Does ordering raise the resistivity? Four readings and a superlattice gap

The model

Take a model RuAl line with equal numbers of Ru and Al atoms on two equivalent sublattices. Ru occupies a site of one sublattice with probability p = (1 + S)/2 and a site of the other with probability 1 − p. This defines the order parameter S, with 0 ≤ S ≤ 1. Assume the following over the temperature range considered.

• The disorder scattering rate is proportional to the variance of the site occupation, p(1 − p) = (1 − S²)/4.
• The phonon scattering rate is proportional to the temperature T and independent of S. The two rates add to the total rate 1/τ.
• The superlattice gap multiplies the carrier factor n/m, density over effective mass, by g = 1 − AS², with a constant 0 ≤ A < 1.
• S stays frozen when T changes.

The Drude formula ρ = m/(ne²τ), with e the elementary charge, then gives

ρ(S, T) = [ρd(1 − S²) + BT]/(1 − AS²).  (1)

Here ρd and BT are the positive disorder and phonon terms at S = 0.

Pause and predict: ordering shrinks both numerator and denominator. Which wins?

Subtract ρ(0, T) = ρd + BT over the common denominator:

ρ(S, T) − ρ(0, T) = S²(ρd + BT)(A − Ac)/(1 − AS²),
where Ac = ρd/(ρd + BT).  (2)

For S > 0, ordering lowers the resistivity when A < Ac and raises it when A > Ac. Weak disorder scattering and a strong phonon term make Ac small. For A > 0 the sign changes at

T* = ρd(1 − A)/(AB),

whatever the value of S.

The data

These readings are made for the exercise, so the inferred parameters belong to the model and not to real RuAl. One line is disordered (S = 0); the other has an unknown S. The temperatures, taken as free of error, are T₁ = 200 K and T₂ = 2T₁ = 400 K.

Disordered line: u₁ = 16.6 µΩ cm at T₁, u₂ = 27.0 µΩ cm at T₂.
Ordered line: v₁ = 16.2 µΩ cm at T₁, v₂ = 30.7 µΩ cm at T₂.

Each reading has an independent error of standard deviation σ = 0.1 µΩ cm, rounding included. Find ρd, B, S and A, and apply the criterion at the midpoint T₀ = 300 K.

The inversion

Pause and predict: which feature of a plot of ρ against T reveals the gap, free of disorder scattering?

The ratio of slopes does. By (1), the slopes are B and B/g, and the intercepts at T = 0 are ρd and ρv = ρd·q/g, where q = 1 − S². Write Δu = u₂ − u₁ and Δv = v₂ − v₁. Since T₂ = 2T₁,

B = Δu/T₁ = 0.0520 µΩ cm/K,
ρd = 2u₁ − u₂ = 6.2 µΩ cm,
ρv = 2v₁ − v₂ = 1.7 µΩ cm,
g = Δu/Δv = 0.717,
q = gρv/ρd = 0.197.

Hence

S = √(1 − q) = 0.896,
A = (1 − g)/(1 − q) = 0.352.

At T₀ the phonon term, 15.6 µΩ cm, exceeds ρd, and Ac = 0.284 lies below A. Ordering therefore raises the resistivity there, from ū = (u₁ + u₂)/2 = 21.80 µΩ cm to v̄ = (v₁ + v₂)/2 = 23.45 µΩ cm. The crossover, T* = 220 K, lies between T₁ and T₂.

The inversion turns the four readings into two straight lines, plotted from (1) for S = 0 and for S = 0.896 with A = 0.352, and extended to T = 0 to show the intercepts ρd and ρv. The ordered line starts lower, but the gap makes it steeper by the factor 1/g, so it overtakes the disordered line at T* = 220 K. With the same S and no gap (A = 0), it would run parallel to the disordered line and stay below it at every temperature.

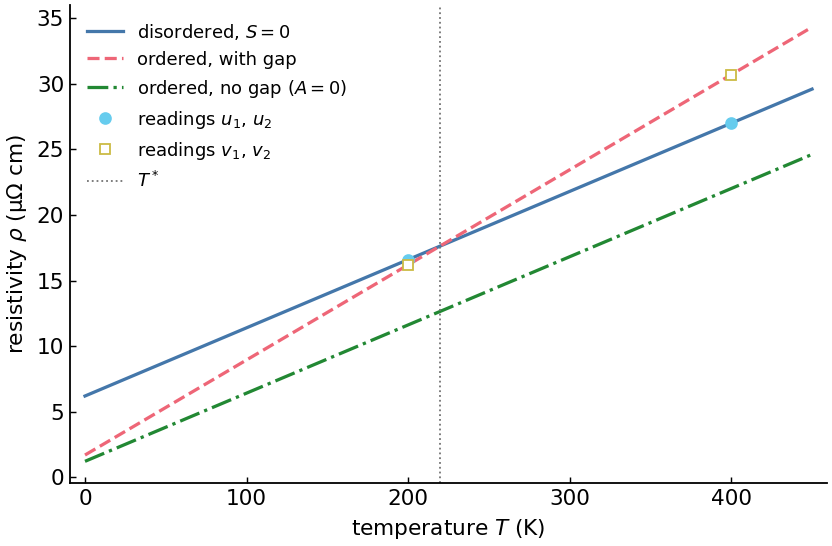

How the errors carry through

Work to first order in the reading errors, marked δ. If a result changes by Σcᵢδyᵢ when the four readings yᵢ change, independence gives it the standard deviation σ√(Σcᵢ²). Thus ρd carries √5·σ = 0.22 µΩ cm and B carries √2·σ/T₁ = 7 × 10⁻⁴ µΩ cm/K. Differentiating the other formulas gives

δg/g = (δu₂ − δu₁)/Δu − (δv₂ − δv₁)/Δv,
δq/q = δg/g + (2δv₁ − δv₂)/ρv − (2δu₁ − δu₂)/ρd,
δS = −δq/(2S),
δA = (−δg + Aδq)/S².

At T₀ the threshold is Ac = ρd/ū, so

δAc = [(2 − Ac/2)δu₁ − (1 + Ac/2)δu₂]/ū.

Collect the terms of each reading before squaring. The coefficients of δu₁, δu₂, δv₁ and δv₂, in (µΩ cm)⁻¹, are

for A: 0.050, -0.064, 0.046, 0.005;
for Ac: 0.085, -0.052, 0, 0.

The results are S = 0.896 ± 0.016, A = 0.352 ± 0.009 and Ac = 0.284 ± 0.010.

Pause and predict: is the margin A − Ac more or less uncertain than A?

Less. Each disordered reading pushes A and Ac in the same direction, so its effects partly cancel. Subtracting the two rows gives

A − Ac = 0.068 ± 0.006.

Treating A and Ac as independent would give the larger uncertainty 0.014. The margin is positive by 11 standard deviations.

A shared error

Pause and predict: a wrong cross-section multiplies both ordered readings by 1 + ε. Does S change, or A?

The slope Δv and the intercept ρv both gain the factor 1 + ε, while g is divided by it. Therefore q and S are unchanged, as is Ac, but A shifts by

gε/[(1 + ε)S²].

For ε = 2 % the shift is 0.018, more than the standard deviation of A. By (2), the margin at T₀ vanishes when (1 + ε)v̄ = ū. The conclusion that ordering raises the resistivity at T₀ thus survives a downward correction of the ordered readings by less than 1 − ū/v̄ = 7.0 %.